\section*{Confinement enhancement of the dispersion energy in pores}

A molecule in a pore is attracted by solid that lies on several sides of it. We derive its dispersion energy in front of a flat wall, in the middle of a slit, on the axis of a cylindrical pore and at the centre of a spherical cage, each time at the same distance $R$ from the wall. The three pore energies are $2$, $3\pi/2$ and $8$ times the flat-wall energy. The same integral then gives bounds for other pore shapes and the effects of thin walls, of windows and of a displacement from the centre.

\subsection*{Premises and conventions}

The results hold under the following four premises.

\begin{description}
\item[P1, pair law.] The molecule and each interaction centre of the solid (an atom or a group of atoms) are treated as points. At separation $r$ their dispersion energy has the non-retarded London form
\begin{equation}\label{eq:pair}
u(r)=-\frac{C}{r^{6}},\qquad C>0 .
\end{equation}
The coefficient $C$ belongs to the pair formed by the molecule and one centre, and has the dimension energy times length to the sixth power. It is the same for all centres and independent of the orientation of the molecule. The law is used at every separation.

\item[P2, additivity.] The energy of the molecule is the sum of its pair energies with all centres. No pair energy is changed by the presence of other centres.

\item[P3, continuous solid.] The centres are spread with uniform number density $\rho$ over a region $W$ with a sharp boundary, the wall. Unless a wall thickness is stated, $W$ is all of space outside the pore.

\item[P4, rigid and empty pore.] The solid does not deform, and the molecule interacts with nothing else in the pore.
\end{description}

The symbol $U$ denotes the dispersion energy so defined, with no repulsive, electrostatic or induction term. Its zero is the state in which the molecule is infinitely far from all centres, so attraction means $U<0$.

We write $h>0$ for the distance from the molecule to the nearest point of the wall. The size of a pore is given by $R$, which is the half-width of a slit or the radius of a cylinder or sphere. Both lengths are measured to the boundary of $W$. A molecule in the central position of any of these pores has $h=R$.

\subsection*{From the pair sum to an average over directions}

Put the origin at the molecule. By P3 a volume element $\mathrm{d}^3r$ of the solid contains $\rho\,\mathrm{d}^3r$ centres. By P1 each of them contributes $-C/r^6$, and by P2 the contributions add. Hence
\begin{equation}\label{eq:volume}
U=-\rho C\int_W\frac{\mathrm{d}^3r}{r^{6}} .
\end{equation}
The integral converges. No solid lies closer than $h$, so the integrand is bounded, and at large distances the volume of a spherical shell grows as $r^2$ while the integrand falls as $r^{-6}$. The properties of molecule and solid enter through the product $\rho C$, and the geometry enters through $W$.

Now let the empty region be convex, which means that it contains the straight segment between any two of its points. A half-space, a slit, a cylinder and a ball all have this property. A ray that starts at the molecule then stays in the pore up to some distance $\ell$, enters the solid there and does not return, since a return would put solid between two points of the pore. The length $\ell$ depends on the direction of the ray. For a ray that never meets the wall we set $\ell=\infty$.

In spherical coordinates the volume element is $r^2\,\mathrm{d}r\,\mathrm{d}\Omega$, with $\mathrm{d}\Omega=\sin\theta\,\mathrm{d}\theta\,\mathrm{d}\varphi$. Along each ray the solid occupies $r>\ell$, and the radial integral is
\begin{equation}\label{eq:radial}
\int_\ell^\infty\frac{r^2\,\mathrm{d}r}{r^6}
=\left[-\frac{1}{3r^3}\right]_\ell^\infty=\frac{1}{3\ell^3} .
\end{equation}
Equation~\eqref{eq:volume} therefore becomes an integral over directions,
\begin{equation}\label{eq:rays}
U=-\frac{\rho C}{3}\oint\frac{\mathrm{d}\Omega}{\ell^{3}} .
\end{equation}
To separate size from shape, multiply and divide by $4\pi/h^3$:
\begin{equation}\label{eq:G}
U=-\frac{4\pi\rho C}{3h^3}\,G,\qquad
G=\frac{1}{4\pi}\oint\left(\frac{h}{\ell}\right)^{3}\mathrm{d}\Omega .
\end{equation}
The pure number $G$ is the average of $(h/\ell)^3$ over all directions. A direction in which the wall is at the nearest distance has weight one, and a direction in which it is twice as far has weight $1/8$.

If the whole arrangement is enlarged about the molecule, $h$ and every $\ell$ grow by the same factor and $G$ is unchanged. For a given shape and relative position the energy thus varies as $h^{-3}$. What remains is to find $G$ for each shape. In all four cases $\ell$ is independent of $\varphi$ for a suitable polar axis, so the integral over $\varphi$ gives $2\pi$ and
\begin{equation}\label{eq:Gaxial}
G=\frac12\int_0^\pi\left(\frac{h}{\ell(\theta)}\right)^{3}\sin\theta\,\mathrm{d}\theta .
\end{equation}

\subsection*{The flat wall}

Let the solid fill the half-space $z>R$, so that $h=R$, and measure $\theta$ from the $z$ axis. A ray with $\theta<\pi/2$ reaches the wall when $\ell\cos\theta=R$, which gives $R/\ell=\cos\theta$. Rays with $\theta\ge\pi/2$ never reach it and contribute nothing. With $\mu=\cos\theta$, Eq.~\eqref{eq:Gaxial} gives
\begin{equation}\label{eq:Gflat}
G_{\mathrm{flat}}=\frac12\int_0^{\pi/2}\cos^3\theta\,\sin\theta\,\mathrm{d}\theta
=\frac12\int_0^1\mu^3\,\mathrm{d}\mu=\frac18 .
\end{equation}
Insertion into Eq.~\eqref{eq:G} yields the reference energy for all later comparisons,
\begin{equation}\label{eq:flat}
U_{\mathrm{flat}}(R)=-\frac{\pi\rho C}{6R^3} .
\end{equation}

We shall also need the contribution of each layer of the solid. Take a sheet between $z$ and $z+\mathrm{d}z$ and divide it into rings of radius $s$ about the $z$ axis. A ring has volume $2\pi s\,\mathrm{d}s\,\mathrm{d}z$, and all its points are at the squared distance $s^2+z^2$ from the molecule. The substitution $v=s^2+z^2$, $\mathrm{d}v=2s\,\mathrm{d}s$, gives
\begin{equation}\label{eq:sheet}
\mathrm{d}U=-\rho C\,\mathrm{d}z\int_0^\infty\frac{2\pi s\,\mathrm{d}s}{(s^2+z^2)^3}
=-\pi\rho C\,\mathrm{d}z\int_{z^2}^\infty\frac{\mathrm{d}v}{v^3}
=-\frac{\pi\rho C}{2}\,\frac{\mathrm{d}z}{z^4} .
\end{equation}
Integration over $z$ from $R$ to infinity supplies the factor $1/(3R^3)$ and returns Eq.~\eqref{eq:flat}.

\subsection*{The slit}

A slit of width $2R$ is the gap between two parallel half-spaces. They do not overlap, so the integral in Eq.~\eqref{eq:volume} is the sum of two flat-wall integrals. A molecule displaced by $x$ from the midplane, with $|x|<R$, is at the distances $R-x$ and $R+x$ from the two walls. Applying Eq.~\eqref{eq:flat} to each wall gives
\begin{equation}\label{eq:slitx}
U_{\mathrm{slit}}(x)=-\frac{\pi\rho C}{6}
\left[\frac{1}{(R-x)^3}+\frac{1}{(R+x)^3}\right] .
\end{equation}
In the midplane the two terms are equal, and
\begin{equation}\label{eq:slit}
U_{\mathrm{slit}}=-\frac{\pi\rho C}{3R^3},\qquad G_{\mathrm{slit}}=\frac14 .
\end{equation}
Here and below, a pore energy written without an argument is the value in the central position. In terms of rays, the hemisphere of directions that was empty for the single wall now contributes as much as the other one.

\subsection*{The cylinder}

Let the pore be an infinitely long circular cylinder of radius $R$, with the molecule on its axis, and measure $\theta$ from that axis. After a length $\ell$ a ray is at the distance $\ell\sin\theta$ from the axis. It meets the wall when this distance equals $R$, so $R/\ell=\sin\theta$ and
\begin{equation}\label{eq:Gcylint}
G_{\mathrm{cyl}}=\frac12\int_0^\pi\sin^4\theta\,\mathrm{d}\theta .
\end{equation}
Squaring $\sin^2\theta=(1-\cos2\theta)/2$ and using $\cos^2 2\theta=(1+\cos4\theta)/2$ gives
\begin{equation}\label{eq:sin4}
\sin^4\theta=\frac38-\frac12\cos2\theta+\frac18\cos4\theta .
\end{equation}
Both cosines run through whole periods between $0$ and $\pi$ and integrate to zero. The constant term gives $3\pi/8$, so that $G_{\mathrm{cyl}}=3\pi/16$. Equation~\eqref{eq:G} then yields
\begin{equation}\label{eq:cyl}
U_{\mathrm{cyl}}=-\frac{4\pi\rho C}{3R^3}\cdot\frac{3\pi}{16}
=-\frac{\pi^2\rho C}{4R^3} .
\end{equation}

The layers of this solid are coaxial tubes. The tube between the radii $s$ and $s+\mathrm{d}s$ has the volume $2\pi s\,\mathrm{d}s$ per unit length along the axial coordinate $z$. Substitute $z=s\cot\theta$, for which $s^2+z^2=s^2/\sin^2\theta$ and $|\mathrm{d}z|=s\,\mathrm{d}\theta/\sin^2\theta$. The axial integral becomes
\begin{equation}\label{eq:line}
\int_{-\infty}^{\infty}\frac{\mathrm{d}z}{(s^2+z^2)^3}
=\frac{1}{s^5}\int_0^\pi\sin^4\theta\,\mathrm{d}\theta=\frac{3\pi}{8s^5} ,
\end{equation}
and the tube contributes
\begin{equation}\label{eq:tube}
\mathrm{d}U=-\rho C\,2\pi s\,\mathrm{d}s\,\frac{3\pi}{8s^5}
=-\frac{3\pi^2\rho C}{4}\,\frac{\mathrm{d}s}{s^4} .
\end{equation}
Integration over $s$ from $R$ to infinity returns Eq.~\eqref{eq:cyl}.

\subsection*{The sphere}

At the centre of a spherical cage of radius $R$ every ray meets the wall at $\ell=R$. The quantity averaged in Eq.~\eqref{eq:G} is one in every direction, so $G_{\mathrm{sph}}=1$ and
\begin{equation}\label{eq:sph}
U_{\mathrm{sph}}=-\frac{4\pi\rho C}{3R^3} .
\end{equation}
The layers are now concentric shells. A shell of radius $r$ has the volume $4\pi r^2\,\mathrm{d}r$, all of it at the distance $r$ from the molecule, and contributes
\begin{equation}\label{eq:shell}
\mathrm{d}U=-4\pi\rho C\,\frac{\mathrm{d}r}{r^4} .
\end{equation}

\subsection*{The enhancement factors and their bounds}

Define the enhancement factor $f$ as the energy in the pore divided by the energy of the same molecule in front of a flat wall of the same solid, at the same nearest distance $h$. From Eqs.~\eqref{eq:G} and \eqref{eq:Gflat},
\begin{equation}\label{eq:fdef}
f=\frac{U}{U_{\mathrm{flat}}(h)}=\frac{G}{G_{\mathrm{flat}}}=8G .
\end{equation}
The product $\rho C$ and the distance cancel, so $f$ is fixed by the shape of the pore and the relative position of the molecule. For the three central positions we obtain the main result,
\begin{equation}\label{eq:main}
\boxed{\,f_{\mathrm{slit}}=2,\qquad f_{\mathrm{cyl}}=\frac{3\pi}{2},\qquad f_{\mathrm{sph}}=8\,}
\end{equation}
where $3\pi/2$ is about 4.71. The factor $8$ is the product of two factors. Going from one wall to the slit doubles the solid angle in which there is solid. Going from the slit to the sphere brings the wall in along all oblique rays to the distance $R$, which raises the average of $(R/\ell)^3$ from $1/4$ to $1$.

The order of the three factors follows from the sign of the integrand in Eq.~\eqref{eq:volume}: adding solid anywhere makes $U$ more negative. The ball of radius $R$ fits inside the cylinder, the cylinder fits inside the slit with its axis in the midplane, and the slit fits inside the empty half-space in front of one wall. Each step from the flat wall to the sphere therefore adds solid and removes none.

The same argument bounds $f$ for other shapes. By the definition of $h$, the open ball of radius $h$ about the molecule contains no solid. The region $W$ is thus part of the exterior of this ball, and $|U|$ cannot exceed the value for a spherical cage of radius $h$. This gives $f\le8$ for a pore of any shape.

For a lower bound let the pore be convex, and consider the wall point nearest to the molecule. By the supporting-plane theorem for convex sets, there is a plane through this point that has the whole pore on one side. The empty ball lies in the pore and touches the plane at that point, so the plane is tangent to the ball and lies at the distance $h$ from the molecule. The half-space behind it is entirely solid and by itself contributes $U_{\mathrm{flat}}(h)$. For every position in a convex pore we therefore have
\begin{equation}\label{eq:bounds}
1\le f\le 8 ,
\end{equation}
and the flat wall and the centre of the sphere attain the two limits.

\subsection*{Walls of finite thickness and windows}

The layer contributions \eqref{eq:sheet}, \eqref{eq:tube} and \eqref{eq:shell} share the form
\begin{equation}\label{eq:layer}
\mathrm{d}U=-K\rho C\,\frac{\mathrm{d}q}{q^4} ,
\end{equation}
where $q$ is the shortest distance from the molecule to the layer. The constant $K$ is $\pi/2$ for the flat wall, $\pi$ for the slit with its two sheets, $3\pi^2/4$ for the cylinder and $4\pi$ for the sphere. Let the solid end at $q=R+t$, with empty space beyond, so that the wall has the thickness $t$. Integration from $R$ to $R+t$ gives
\begin{equation}\label{eq:thick}
U_t=-\frac{K\rho C}{3R^3}\,\eta_t,\qquad
\eta_t=1-\left(\frac{R}{R+t}\right)^{3} .
\end{equation}
The factor in front of $\eta_t$ is the energy for the infinitely thick wall, and $\eta_t$ is the same in all four geometries. The ratios \eqref{eq:main} therefore remain valid for walls of finite thickness, provided that the flat reference wall has the same thickness. Setting $\eta_t=1/2$ shows that half of the energy comes from the solid within $t=(2^{1/3}-1)R$, or 0.260 times $R$, of the surface. A wall with $t=R$ supplies $7/8$ of it.

Next cut windows into the spherical cage. Model each window as an empty circular cone with its apex at the centre and with half-angle $\theta_0$. Its rim on the inner surface is a circle of radius $a=R\sin\theta_0$, and it occupies the solid angle
\begin{equation}\label{eq:cone}
\Omega_0=2\pi\int_0^{\theta_0}\sin\theta\,\mathrm{d}\theta=2\pi(1-\cos\theta_0) .
\end{equation}
Seen from the centre, all directions contribute equally to the energy of the closed cage. Each window thus removes the fraction $\Omega_0/4\pi$ of every shell. With $m$ windows that do not overlap, the energy at the centre is
\begin{equation}\label{eq:cage}
U_{\mathrm{cage}}=-\frac{4\pi\rho C}{3R^3}\,\eta_t\,\eta_w,\qquad
\eta_w=1-\frac m2\left(1-\cos\theta_0\right) .
\end{equation}
Relative to an unbroken flat wall of the same thickness, the enhancement factor of this cage is $8\eta_w$.

\subsection*{Away from the centre}

Return to the closed sphere with an infinitely thick wall, and displace the molecule from the centre by $x$, with $0\le x<R$. Measure $\theta$ from the direction of the displacement and write $\mu=\cos\theta$. A ray ends at the distance $R$ from the centre of the cage, so $\ell^2+2x\mu\ell+x^2=R^2$. The positive root is
\begin{equation}\label{eq:ell}
\ell=w-x\mu,\qquad w=\sqrt{R^2-x^2+x^2\mu^2} .
\end{equation}
Since $(w-x\mu)(w+x\mu)=R^2-x^2$, its reciprocal is $1/\ell=(w+x\mu)/(R^2-x^2)$, and Eq.~\eqref{eq:rays} becomes
\begin{equation}\label{eq:offint}
U_{\mathrm{sph}}(x)=-\frac{2\pi\rho C}{3(R^2-x^2)^3}\int_{-1}^{1}(w+x\mu)^3\,\mathrm{d}\mu .
\end{equation}
Expand the cube. Because $w$ is even in $\mu$, the terms $3w^2x\mu$ and $x^3\mu^3$ are odd and integrate to zero. Because $\mathrm{d}w/\mathrm{d}\mu=x^2\mu/w$, the other two terms form a derivative:
\begin{equation}\label{eq:derivative}
w^3+3x^2\mu^2w=\frac{\mathrm{d}}{\mathrm{d}\mu}\left(\mu w^3\right) .
\end{equation}
At $\mu=\pm1$ we have $w=R$, so the integral equals $2R^3$ and
\begin{equation}\label{eq:sphx}
U_{\mathrm{sph}}(x)=-\frac{4\pi\rho C}{3}\,\frac{R^3}{(R^2-x^2)^3} .
\end{equation}
At $x=0$ this reduces to Eq.~\eqref{eq:sph}. The nearest wall is now at $h=R-x$. Dividing Eqs.~\eqref{eq:sphx} and \eqref{eq:slitx} by $U_{\mathrm{flat}}(R-x)$ gives, for $0\le x<R$,
\begin{equation}\label{eq:fx}
f_{\mathrm{sph}}(x)=\frac{8R^3}{(R+x)^3},\qquad
f_{\mathrm{slit}}(x)=1+\left(\frac{R-x}{R+x}\right)^{3} .
\end{equation}
These factors fall steadily from $8$ and $2$ at the centre towards $1$ at the wall, in agreement with Eq.~\eqref{eq:bounds}. The magnitude of the energy \eqref{eq:sphx}, on the other hand, grows with $x$. The centre of the cage is thus the point of greatest enhancement and also the point of weakest attraction.

The plot below shows $f_{\mathrm{sph}}$ and $f_{\mathrm{slit}}$ against $x/R$ for infinitely thick walls, with horizontal lines at the flat-wall value $1$ and at the value $3\pi/2$ on the axis of a cylinder. Halfway to the wall, at $x=R/2$, the factor of the slit has already fallen to 1.04, while that of the sphere is still 2.37.

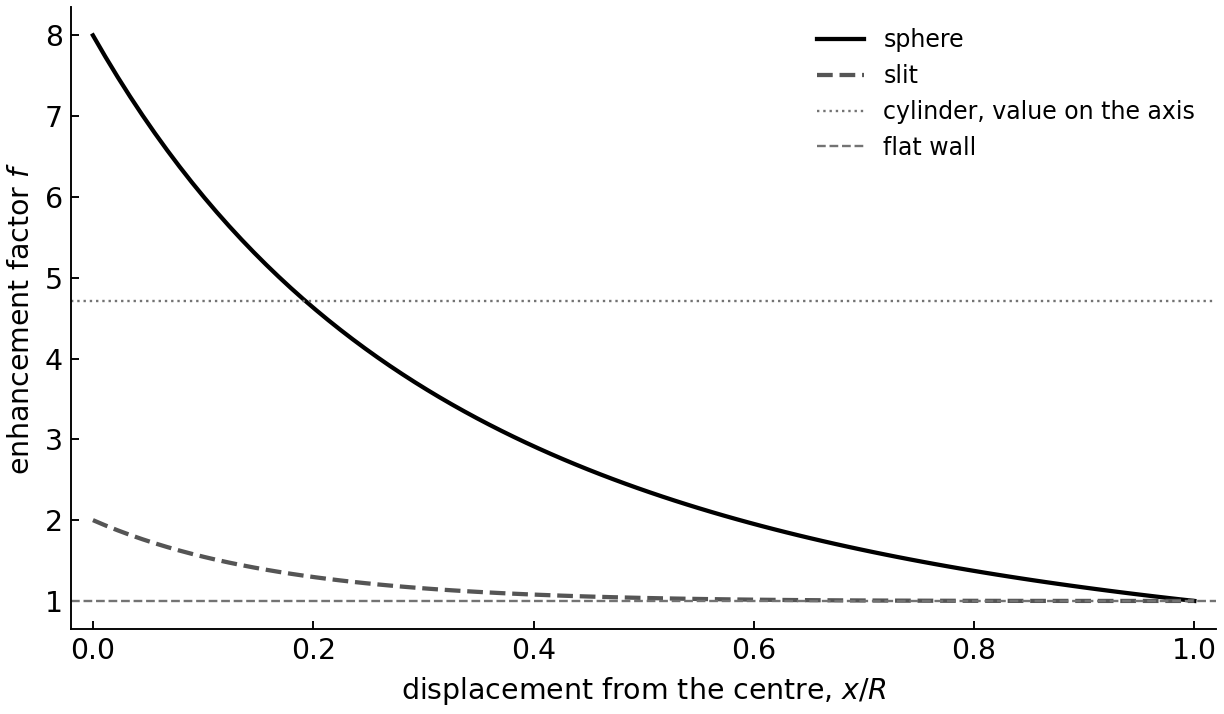

The dispersion energy has no local minimum inside a pore of any shape. For $h>0$ the integrand of Eq.~\eqref{eq:volume} is smooth on $W$ and its derivatives are integrable, so we may differentiate under the integral with respect to the position of the molecule. The radial Laplacian gives $\nabla^2r^{-6}=r^{-2}\,\mathrm{d}(-6r^{-5})/\mathrm{d}r=30\,r^{-8}$, and hence
\begin{equation}\label{eq:laplace}
\nabla^2U=-30\,\rho C\int_W\frac{\mathrm{d}^3r}{r^8}<0 .
\end{equation}
A local minimum would require $\nabla^2U\ge0$. The factors \eqref{eq:main} accordingly compare energies at equal distance from the wall, and are not ratios of the depths of potential wells.

\subsection*{Numerical illustration: methane in a model oxide cage}

Consider a CH$_4$ molecule of a process gas in a model of a zeolite-like porous oxide, taken as the dielectric between wiring lines. We assume a spherical cage of radius $R$ = 0.5 nm, an assumed density of centres in the solid of $\rho$ = 50 nm$^{-3}$ and an assumed pair coefficient $C$ = 40 eV\,\AA$^6$. All numbers that follow are results of this model, not properties of a real oxide or of real methane.

To turn energies into densities we add one premise. The molecules form a classical ideal gas, in equilibrium at temperature $T$ with a reservoir of number density $n_0$ in which $U=0$, and $U$ is their whole potential energy at the point considered. The Boltzmann distribution then gives the local number density $n$ as
\begin{equation}\label{eq:boltz}
\frac{n}{n_0}=\exp\left(-\frac{U}{k_BT}\right)
=\left[\exp\left(-\frac{U_{\mathrm{flat}}(h)}{k_BT}\right)\right]^{f} ,
\end{equation}
where $k_B$ is the Boltzmann constant. The factor that multiplies the energy thus appears as an exponent in the density ratio. We take $T$ = 300 K, for which $k_BT$ = 25.9 meV.

The table compares the cage with a flat wall, a slit and a cylinder of the same solid at the same $R$. Its entries follow from Eqs.~\eqref{eq:flat}, \eqref{eq:slit}, \eqref{eq:cyl}, \eqref{eq:sph} and \eqref{eq:boltz}, and $N_A$ is the Avogadro constant.

\begin{center}
\begin{tabular}{lcccc}
\hline
Position & $f$ & $-U$ (meV) & $-N_AU$ (kJ/mol) & $n/n_0$ \\
\hline
Flat wall & $1$ & 8.38 & 0.808 & 1.38 \\
Middle of slit & $2$ & 16.8 & 1.62 & 1.91 \\
Cylinder axis & $3\pi/2$ & 39.5 & 3.81 & 4.60 \\
Sphere centre & $8$ & 67.0 & 6.47 & 13.4 \\
\hline
\end{tabular}
\end{center}

The attraction is weaker than $k_BT$ at the flat wall and in the slit, and stronger than $k_BT$ in the cylinder and the sphere. Moving the molecule by $x$ = 0.1 nm from the centre of the sphere raises $-U$ to 75.8 meV by Eq.~\eqref{eq:sphx}, while the enhancement factor \eqref{eq:fx} falls to 4.63.

Finally, give the cage an assumed wall thickness $t$ = 0.3 nm and an assumed set of 6 windows of rim radius $a$ = 0.2 nm, directed along the positive and negative Cartesian axes. Their half-angle $\theta_0$ = 0.412 rad is less than $\pi/4$, half the angle between neighbouring axes, so they do not overlap. Equations~\eqref{eq:thick} and \eqref{eq:cage} give $\eta_t$ = 0.756 and $\eta_w$ = 0.750. At the centre of this open cage $-U_{\mathrm{cage}}$ = 38.0 meV, which is 1.47 times $k_BT$ and corresponds to $n/n_0$ = 4.34. The molecule is attracted 6.00 times as strongly as by an unbroken flat wall of the same thickness at the same distance.